Dear colleague,

A planar oxide grown on silicon in steam keeps or loses its growth stress according to how its relaxation time compares with the length of the run. For a run of 20 minutes at a steam pressure p = 2 MPa, the two times are equal at a threshold temperature T*. Below I derive T* twice, by different methods, and then find how far from T* the stress is largely retained or largely relaxed.

THE RESULT AND ITS CONVENTIONS

The oxide is a thin, flat, isotropic film on a thick wafer. The z axis is normal to the film, x and y lie in its plane, and tension is positive. E is Young's modulus of the oxide, ν its Poisson ratio and η its shear viscosity, with

η(T) = η∞ exp(Q/kT).   (1)

Here k is the Boltzmann constant, T the absolute temperature and Q > 0 an activation energy per particle. The run lasts a time t at constant T and p. All stresses are those at the oxidation temperature, before cooling.

The steam pushes on the free surface, so σ_zz = −p. I define the growth stress as the part of the in-plane stress that differs from this hydrostatic load:

Σ = σ_xx − σ_zz = σ_xx + p, with σ_yy = σ_xx.   (2)

The result has two parts. The growth stress in a layer already formed decays with the biaxial Maxwell time

τ = 6η(1 − ν)/E,   (3)

and τ equals t at

T* = Q / {k ln Λ}, Λ = E t / [6(1 − ν)η∞],   (4)

provided that Λ > 1. T* lies within a transition of finite width. Oxide formed at the start of the run retains the fraction 1/e of its growth stress at T*, a larger fraction below T* and a smaller one above it.

FIRST DERIVATION: BALANCE OF STRAIN RATES

Consider a layer of oxide that has just formed. Its growth strain is fixed at formation, and the wafer holds its in-plane dimensions constant. From then on, elastic and viscous in-plane strain rates must add up to zero.

Force balance along z makes σ_zz = −p throughout the film. The three normal stresses are therefore Σ − p, Σ − p and −p. Their mean is 2Σ/3 − p. Subtracting it gives the deviatoric stresses

s_xx = s_yy = Σ/3, s_zz = −2Σ/3.

The pressure has dropped out. In a Maxwell material with purely elastic volume change, the viscous strain rate is s_ij/(2η), so in the plane

dε_xx(viscous)/dt = Σ/(6η).   (5)

Hooke's law gives the elastic in-plane strain:

ε_xx(elastic) = [σ_xx − ν(σ_yy + σ_zz)]/E
= [(1 − ν)Σ − (1 − 2ν)p]/E.   (6)

With p constant, the last term does not contribute to the rate. Setting the sum of the two rates to zero gives

[(1 − ν)/E] dΣ/dt + Σ/(6η) = 0.   (7)

For a starting value Σ₀ the solution is

Σ(t) = Σ₀ exp(−t/τ), τ = 6η(1 − ν)/E,

which is (3). The factor 6 is the product of the 2 in the viscous law and the 3 in s_xx = Σ/3.

Now define the threshold by τ(T*) = t. Inserting (1) gives

exp(Q/kT*) = E t/[6(1 − ν)η∞] = Λ.

Taking the logarithm yields (4). Since η falls steadily as T rises, there is one such temperature when Λ > 1 and none at finite positive T otherwise. Below T* the relaxation time is longer than the run; above T* it is shorter.

SECOND DERIVATION: TRANSFORMED ELASTICITY AND THE STEEPEST CHANGE

This route starts from a purely elastic film and never writes a balance of rates for Σ. It uses the bulk modulus B and the shear modulus μ of the oxide.

First remove the uniform hydrostatic stress −p from the problem. It has no deviatoric part and causes no flow, and its strain −p/(3B) is constant. What remains is a film with a traction-free surface and a constant in-plane strain e₀, imposed when the layer forms.

In the elastic film, let e_z be the remaining normal strain. Zero normal traction requires

B(2e₀ + e_z) + 2μ[e_z − (2e₀ + e_z)/3] = 0,

so that

e_z = −2(3B − 2μ)e₀/(3B + 4μ).

The growth stress is the difference of the two normal stresses:

Σ = 2μ(e₀ − e_z) = M e₀, M = 18Bμ/(3B + 4μ).   (8)

With B = E/[3(1 − 2ν)] and μ = E/[2(1 + ν)], this M equals E/(1 − ν), the biaxial modulus. Its reciprocal separates shear from volume change:

1/M = 1/(6μ) + 2/(9B).   (9)

Next let the oxide flow. The correspondence principle applies to a linear viscoelastic body in quasi-static equilibrium, with coefficients constant in time and no stress or strain before the load. The Laplace transform of its response is then the elastic solution with transformed moduli. Let λ be the transform variable. For a Maxwell material in shear, elastic and viscous compliances add:

1/μ → 1/μ + 1/(ηλ), B → B.

Equation (9) shows at once what happens to the biaxial modulus:

1/M(λ) = 1/M + 1/(6ηλ), or M(λ) = Mλ/[λ + M/(6η)].   (10)

A strain e₀ applied suddenly at time zero has the transform e₀/λ. The transformed stress is M(λ)e₀/λ = M e₀/[λ + M/(6η)]. It has a single pole, at λ = −M/(6η), and inverts to

Σ(t) = M e₀ exp[−M t/(6η)].

The decay time is 6η/M = 6η(1 − ν)/E, in agreement with (3). Equation (9) also gives it in the form

τ = η/μ + 4η/(3B).   (11)

The first term is the relaxation time in pure shear. The second arises because the film also stores elastic volume strain, which viscous flow must relieve through the change in thickness.

For the threshold, ask at which point the retained stress responds most strongly to temperature. Let y = 1/T, and let r = Σ(t)/Σ₀ be the retained fraction after a run of fixed length. Then

r = exp(−x), x = t/τ = Λ exp(−Qy/k).   (12)

Since dx/dy = −(Q/k)x, two differentiations give

dr/dy = (Q/k) x exp(−x),
d²r/dy² = −(Q/k)² x(1 − x) exp(−x).   (13)

The second derivative is positive for x > 1, the hot side, and negative for x < 1, the cold side. The slope dr/dy therefore has its maximum at x = 1. There Λ exp(−Q/kT*) = 1, which is (4) again. The condition τ = t thus picks out the steepest point of the retention curve drawn against 1/T.

OXIDE THAT FORMS THROUGHOUT THE RUN

The two derivations follow one layer for the full time t. In a real sequence of layers, new oxide forms at the silicon interface and lifts the older oxide without changing its in-plane strain. Each layer then obeys (7) on its own, with its own age. The outermost layer has age t and retains r = exp(−x).

Suppose that every layer starts with the same Σ₀ and that thickness grows at a constant rate. The ages are then spread evenly between 0 and t, and the thickness average of the retained fraction is

R = (1/t) ∫₀ᵗ exp[−(t − t′)/τ] dt′ = [1 − exp(−x)]/x.   (14)

At T* the outermost layer retains 0.368 of its growth stress, and the film on average retains 0.632. The average falls to 1/2 at x = 1.59, hence at a temperature above T*.

Call the stress largely retained when at least 9/10 is left, and largely relaxed when at most 1/10 is left. Solving (12) for temperature gives

T(x) = Q/[k ln(Λ/x)], for x < Λ.   (15)

For the outermost layer the limits are x = ln(10/9) and x = ln 10. Their distance on the reciprocal scale is

1/T(ln(10/9)) − 1/T(ln 10) = (k/Q) ln[ln 10/ln(10/9)].   (16)

This width contains neither t nor E nor η∞. A larger Q makes the transition narrower on the 1/T scale.

NUMBERS FOR YOUR RUN

I use a model oxide with assumed parameters E = 70 GPa, ν = 0.2, η∞ = 10⁻⁸ Pa s and Q = 5 eV. The temperatures below belong to this model.

With t = 1200 s, equation (4) gives Λ = 1.75 × 10²¹ and

T* = 1186 K.

The viscosity there is 1.75 × 10¹³ Pa s. At four oxidation temperatures, the ratio x, the fraction r in the outermost layer and the average R for constant growth rate are:

T = 1100 K: x = 0.0216, r = 0.979, R = 0.989
T = 1150 K: x = 0.214, r = 0.807, R = 0.900
T = 1200 K: x = 1.75, r = 0.173, R = 0.471
T = 1250 K: x = 12.1, r = 5.39 × 10⁻⁶, R = 0.0824

In the outermost layer, the stress is largely retained up to 1134 K and largely relaxed from 1207 K upwards. For the film average, the corresponding limits are 1150 K and 1245 K. The average needs a higher temperature to relax because it includes oxide formed shortly before the end of the run.

The step from a single layer (12) to the thickness average (14) is plotted here against oxidation temperature, for t = 1200 s and the model oxide with E = 70 GPa, ν = 0.2, η∞ = 10⁻⁸ Pa s and Q = 5 eV. The average lies above the fraction in the outermost layer throughout and falls more gradually, with a long tail on the hot side of T*. The four limits just given are the temperatures at which the two curves cross the levels 9/10 and 1/10.

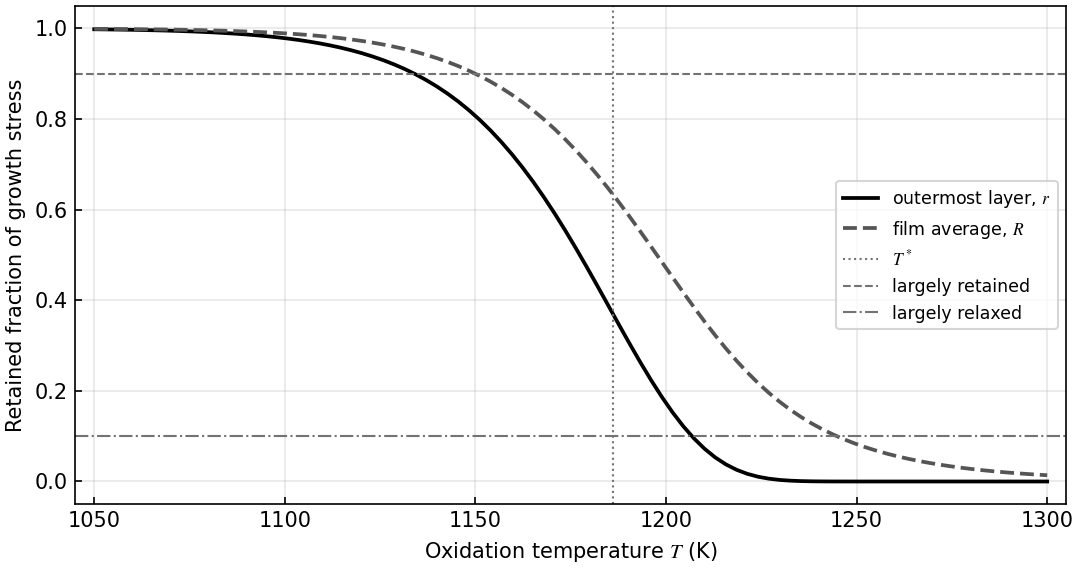

To turn fractions into stresses, take an assumed initial growth stress Σ₀ = −300 MPa. After the run at 1200 K, equation (2) gives an in-plane stress of −53.9 MPa in the outermost layer and −143 MPa on average. Complete relaxation would leave σ_xx = −p, that is −2.0 MPa. The steam pressure sets this end point and, at given η, has no effect on τ.

The biaxial geometry matters for the threshold. From (3) and μ = E/[2(1 + ν)], the ratio of τ to the shear time η/μ is 3(1 − ν)/(1 + ν), which is 2 for the model oxide. Putting η/μ in place of τ would lower the calculated threshold to 1170 K.

A CHECK BY CHANGING THE DURATION

Suppose you repeat the run with a different duration and the same oxide parameters. For durations t₁ and t₂ with thresholds T₁* and T₂*, equation (4) gives

1/T₂* − 1/T₁* = (k/Q) ln(t₂/t₁).   (17)

A longer run has a lower threshold. In the model, extending the run to 200 minutes moves T* to 1133 K. Read the other way, (17) yields Q from two measured thresholds without knowledge of E, ν or η∞:

Q = k ln(t₂/t₁)/(1/T₂* − 1/T₁*).

To locate each threshold, follow oxide formed at the start of the run and find the temperature at which it retains 1/e of its initial growth stress.

WHAT EACH ROUTE ASSUMES

Both routes assume small strains, an isotropic oxide, elastic volume change and Maxwell flow in shear with a viscosity independent of stress. Both also assume that the wafer fixes the in-plane dimensions, that a layer's growth strain stays constant after formation, and that T and p are constant. The closed formula (4) further requires E, ν, η∞ and Q to be independent of temperature.

The first route needs the balance of strain rates at each instant. It therefore survives a viscosity that changes during the run at constant temperature: equation (7) then gives Σ = Σ₀ exp(−∫dt/τ), and the exponent replaces t/τ. Its threshold is a definition, the equality of two times. If E or ν depends on temperature, τ(T*) = t still defines a threshold, but it becomes an implicit equation for T*.

The second route needs coefficients that are constant in time, because the correspondence principle is applied to the whole history at once. It also needs a layer without stress or strain before its formation, and a strain imposed in one step. Its threshold is a property of the retention curve, the point of steepest change against 1/T. That point falls at τ = t because x in (12) is a pure exponential in 1/T. For a general x(y), the second derivative of r is exp(−x)[(x′)² − x″], with primes for derivatives with respect to y. It vanishes at x = 1 if (x′)² = x″ there, a condition which the pure exponential meets. A temperature-dependent E or ν can therefore separate the steepest point from the temperature at which the two times are equal.